# Error of evaluating thermal conductivity at the mean temperature

A layer whose conductivity varies with temperature can be replaced by one with a single constant conductivity that carries the same heat. This constant is the average of $k(T)$ over the temperature interval between the faces. Taking $k$ at the arithmetic mean of the two face temperatures instead gives an error of second order in the temperature drop. Both statements are derived below, together with the coefficient of the error and a bound on what remains after it is corrected.

## Premises and conventions

1. The body is homogeneous and isotropic. Its conductivity $k(T)$ is positive and depends on position through the temperature alone.
2. The state is steady, and no heat is generated inside the body.
3. Heat enters through one isothermal face at absolute temperature $T_1$ and leaves through another at $T_2$, with $T_1>T_2>0$. The rest of the surface is insulated.
4. On the interval $[T_2,T_1]$ the function $k(T)$ has four continuous derivatives.

The drop and the arithmetic mean are

$$\Delta T=T_1-T_2,\qquad T_m=\frac{T_1+T_2}{2}.$$

The effective conductivity $k_\text{eff}$ is the constant conductivity that gives the same total heat flow in the same body with the same face temperatures. Primes on $k$ denote derivatives with respect to $T$. The relative error of a value $k_\text{used}$ is $(k_\text{used}-k_\text{eff})/k_\text{eff}$, so a negative error means that the conductivity is understated.

## Step 1: the flat layer

Let $x$ run from the hot face at $x=0$ to the cold face at $x=L$. Fourier's law gives the heat flux

$$q=-k(T)\,\frac{dT}{dx}.$$

In a steady state without sources, energy conservation requires $dq/dx=0$, so $q$ has the same value at every $x$. Integrating over the thickness and changing the variable from $x$ to $T$ gives

$$qL=-\int_0^L k(T(x))\,\frac{dT}{dx}\,dx=\int_{T_2}^{T_1}k(T)\,dT.$$

A layer with constant conductivity $k_\text{eff}$ has $qL=k_\text{eff}\,\Delta T$. Equating the two expressions yields

$$k_\text{eff}=\frac{1}{\Delta T}\int_{T_2}^{T_1}k(T)\,dT.$$

This is an average over temperature, with equal weight for equal temperature intervals. The temperature profile does not have to be known.

## Step 2: any shape between two isothermal faces

The same average holds when the heat spreads or constricts on its way. Consider a bounded, connected body with a piecewise smooth surface, and define the Kirchhoff variable

$$\theta(T)=\int_{T_2}^{T}k(T')\,dT'.$$

By the chain rule $\nabla\theta=k(T)\nabla T$. The steady heat equation $\nabla\cdot(k\nabla T)=0$ therefore becomes Laplace's equation, $\nabla^2\theta=0$. The boundary conditions become

- $\theta=0$ on the cold face,
- $\theta=\Theta=\int_{T_2}^{T_1}k\,dT$ on the hot face,
- zero normal derivative of $\theta$ on the insulated surface.

Let $\varphi$ be the solution of Laplace's equation that equals 0 on the cold face and 1 on the hot face and has zero normal derivative on the insulated surface. This mixed boundary-value problem has one solution, and it depends on the geometry alone. Since the problem is linear, $\theta=\Theta\varphi$.

With $\partial/\partial N$ the derivative along the outward normal, the heat entering through the hot face is

$$Q=\int_\text{hot}k\,\frac{\partial T}{\partial N}\,dA=\int_\text{hot}\frac{\partial\theta}{\partial N}\,dA=S\,\Theta,\qquad S=\int_\text{hot}\frac{\partial\varphi}{\partial N}\,dA.$$

Green's identity gives $S=\int|\nabla\varphi|^2dV$, which is positive because $\varphi$ is not constant. For a constant conductivity $k_\text{eff}$ the same calculation gives $Q=S\,k_\text{eff}\,\Delta T$. The shape factor $S$ cancels when the two flows are equated, and $k_\text{eff}=\Theta/\Delta T$ is again the temperature average of Step 1.

## Step 3: expansion about the mean temperature

Write $T=T_m+s$. The variable $s$ then runs from $-\Delta T/2$ to $+\Delta T/2$, and

$$k_\text{eff}=\frac{1}{\Delta T}\int_{-\Delta T/2}^{\Delta T/2}k(T_m+s)\,ds.$$

Taylor's theorem with the Lagrange remainder gives, for some temperature $\xi$ between $T_m$ and $T_m+s$,

$$k(T_m+s)=k(T_m)+k'(T_m)s+\frac{k''(T_m)}{2}s^2+\frac{k'''(T_m)}{6}s^3+\frac{k''''(\xi)}{24}s^4.$$

The terms in $s$ and $s^3$ are odd and integrate to zero over the symmetric interval. The even powers have the averages

$$\frac{1}{\Delta T}\int_{-\Delta T/2}^{\Delta T/2}s^2\,ds=\frac{\Delta T^2}{12},\qquad \frac{1}{\Delta T}\int_{-\Delta T/2}^{\Delta T/2}s^4\,ds=\frac{\Delta T^4}{80}.$$

The second-order term therefore contributes $\tfrac12k''(T_m)\cdot\Delta T^2/12$, and

$$k_\text{eff}=k(T_m)+\frac{k''(T_m)}{24}\Delta T^2+R_4,\qquad |R_4|\le\frac{M_4\,\Delta T^4}{24\cdot 80},$$

where $M_4$ is the maximum of $|k''''|$ on $[T_2,T_1]$. Dividing by $k(T_m)$ gives the result, for $\Delta T\to0$ at fixed $T_m$:

$$\boxed{k_\text{eff}=k(T_m)\left[1+\frac{k''(T_m)}{24\,k(T_m)}\Delta T^2+O(\Delta T^4)\right]}$$

The slope $k'(T_m)$ is absent: the excess of $k$ on one side of the mean cancels the deficit on the other. The curvature sets the leading error. The relative error of using $k(T_m)$ is

$$\frac{k(T_m)-k_\text{eff}}{k_\text{eff}}=-\frac{k''(T_m)}{24\,k(T_m)}\Delta T^2+O(\Delta T^4).$$

Its sign follows without an expansion if $k''>0$ on the whole interval. Then $k(T_m+s)+k(T_m-s)>2k(T_m)$ for every $s\ne0$, and averaging over $s$ gives $k_\text{eff}>k(T_m)$.

## Step 4: power-law conductivity

Now let $k(T)=k_r(T/T_r)^{-n}$ with $n>0$, where $k_r$ is the conductivity at the reference temperature $T_r$. Two differentiations give

$$\frac{k''(T_m)}{k(T_m)}=\frac{n(n+1)}{T_m^2},$$

and the general result becomes

$$\boxed{\frac{k_\text{eff}}{k(T_m)}=1+\frac{n(n+1)}{24}\left(\frac{\Delta T}{T_m}\right)^2+O(\Delta T^4)}$$

The reference values $k_r$ and $T_r$ have dropped out of the correction.

The average can also be evaluated in closed form. Set $u=\Delta T/(2T_m)$, which satisfies $0<u<1$ because $T_2>0$. With $T=T_m(1+y)$,

$$\frac{k_\text{eff}}{k(T_m)}=\frac{1}{2u}\int_{-u}^{u}(1+y)^{-n}\,dy=\frac{(1-u)^{1-n}-(1+u)^{1-n}}{2u\,(n-1)}\qquad(n\neq1).$$

For $n=1$ the integral is $\ln[(1+u)/(1-u)]/(2u)$.

Since $u<1$, the binomial series of the integrand converges uniformly on $[-u,u]$ and may be integrated term by term. The odd powers drop out, which leaves

$$\frac{k_\text{eff}}{k(T_m)}=1+\frac{n(n+1)}{3!}u^2+\frac{n(n+1)(n+2)(n+3)}{5!}u^4+\dots$$

The $u^2$ term equals $n(n+1)\Delta T^2/(24T_m^2)$, in agreement with the boxed result. Every term is positive for $n>0$. Hence $k(T_m)$ understates the effective conductivity, and the value corrected to second order still understates it, by a smaller amount.

## Step 5: other evaluation temperatures

**A face temperature.** Suppose $k$ is evaluated at $T_m+\beta\Delta T$ with a fixed number $\beta$. Since $k_\text{eff}$ differs from $k(T_m)$ in second order, the relative error is

$$\frac{k(T_m+\beta\Delta T)-k_\text{eff}}{k_\text{eff}}=\beta\,\frac{k'(T_m)}{k(T_m)}\,\Delta T+O(\Delta T^2).$$

For $k'(T_m)\ne0$ this first-order error vanishes if and only if $\beta=0$. At the cold face $\beta=-\tfrac12$, and the power law gives a leading error of $+n\Delta T/(2T_m)$.

**The midplane temperature.** In a flat layer the temperature $T_\text{mid}$ at $x=L/2$ generally differs from $T_m$. The Kirchhoff variable is linear in $x$. For the power law with $n\ne1$ it is a constant plus a multiple of $T^{1-n}$, so $T^{1-n}$ is linear in $x$ too, and

$$T_\text{mid}^{1-n}=\frac{T_1^{1-n}+T_2^{1-n}}{2}.$$

Insert $T_1=T_m(1+u)$ and $T_2=T_m(1-u)$. The right side is $T_m^{1-n}[1-\tfrac12 n(1-n)u^2+O(u^4)]$. Taking the power $1/(1-n)$ gives

$$T_\text{mid}=T_m\left[1-\frac{n}{2}u^2+O(u^4)\right].$$

It follows that $k(T_\text{mid})/k(T_m)=1+\tfrac12n^2u^2+O(u^4)$. Division by $k_\text{eff}/k(T_m)=1+\tfrac16n(n+1)u^2+O(u^4)$ gives

$$\frac{k(T_\text{mid})-k_\text{eff}}{k_\text{eff}}=\frac{n(2n-1)}{24}\left(\frac{\Delta T}{T_m}\right)^2+O(\Delta T^4).$$

This error is also of second order, but for $n>\tfrac12$ its leading term is positive. The mean in the boxed results is therefore the mean of the two face temperatures, and a temperature taken at the midplane requires a different correction.

## Numerical illustration: a silicon die with a 100 K drop

Consider lateral conduction along a model silicon die of length 10 mm, width 10 mm and thickness 0.5 mm. One end face is held at 400 K and the opposite one at 300 K. The other surfaces are insulated. Thus $\Delta T=$ 100 K and $T_m=$ 350 K.

The compiled conductivity of silicon is 130 W/(m K) (Ioffe Institute), with no temperature stated. The model assigns it to an assumed reference temperature $T_r=$ 300 K and uses the power law with an assumed exponent $n=$ 1.3. The results below belong to this model.

**Conductivity at the mean.** The power law gives $k(T_m)=k_r(T_m/T_r)^{-n}=$ 106.4 W/(m K).

**Second-order correction.** The boxed formula gives $n(n+1)\Delta T^2/(24T_m^2)=$ 1.02 %.

**Closed-form average.** With $u=$ 0.1429, the ratio $k_\text{eff}/k(T_m)$ is 1.01032, so $k_\text{eff}=$ 107.5 W/(m K).

The choices of evaluation temperature compare as follows.

| Conductivity used | Value in W/(m K) | Relative error in % |
|---|---:|---:|
| $k(T_m)$ | 106.39 | −1.02 |
| $k(T_m)$ with second-order correction | 107.47 | −0.0148 |
| $k(T_\text{mid})$, with $T_\text{mid}=$ 345.3 K | 108.26 | 0.719 |
| $k(T_2)$, cold face | 130.00 | 20.9 |

The remainder bound of Step 3 can be checked as well. For the power law, $|k''''|=n(n+1)(n+2)(n+3)\,k/T^4$ decreases with temperature, so $M_4$ is its value at the cold face. The bound on $|R_4|/k(T_m)$ is then 0.0333 %, and the remainder from the closed form is 0.0150 %, which lies within it.

The plot below shows the relative error against the temperature drop for three choices of conductivity, with $T_m=$ 350 K and $n=$ 1.3 held fixed. As the drop grows, $k(T_m)$ increasingly understates the effective conductivity and $k(T_\text{mid})$ increasingly overstates it. The second-order correction keeps the error much closer to zero over the whole range shown.

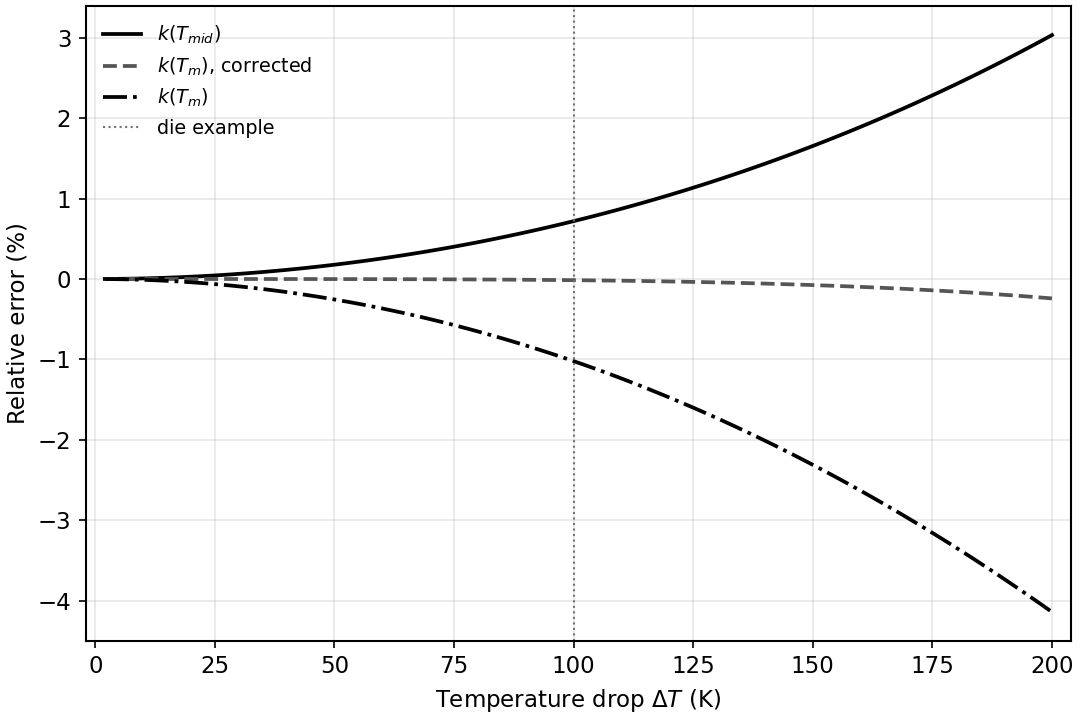

**Heat flow.** With cross-section $A$ equal to width times thickness, $Q=k_\text{eff}A\,\Delta T/L=$ 5.375 W. Using $k(T_m)$ instead gives 5.320 W.

**Temperature drop at known heat flow.** If $Q$ and $T_m$ are given and the drop is calculated with $k(T_m)$, the result is $QL/(A\,k(T_m))=\Delta T\,k_\text{eff}/k(T_m)=$ 101.03 K in place of 100 K. The understated conductivity appears as an overstated temperature drop.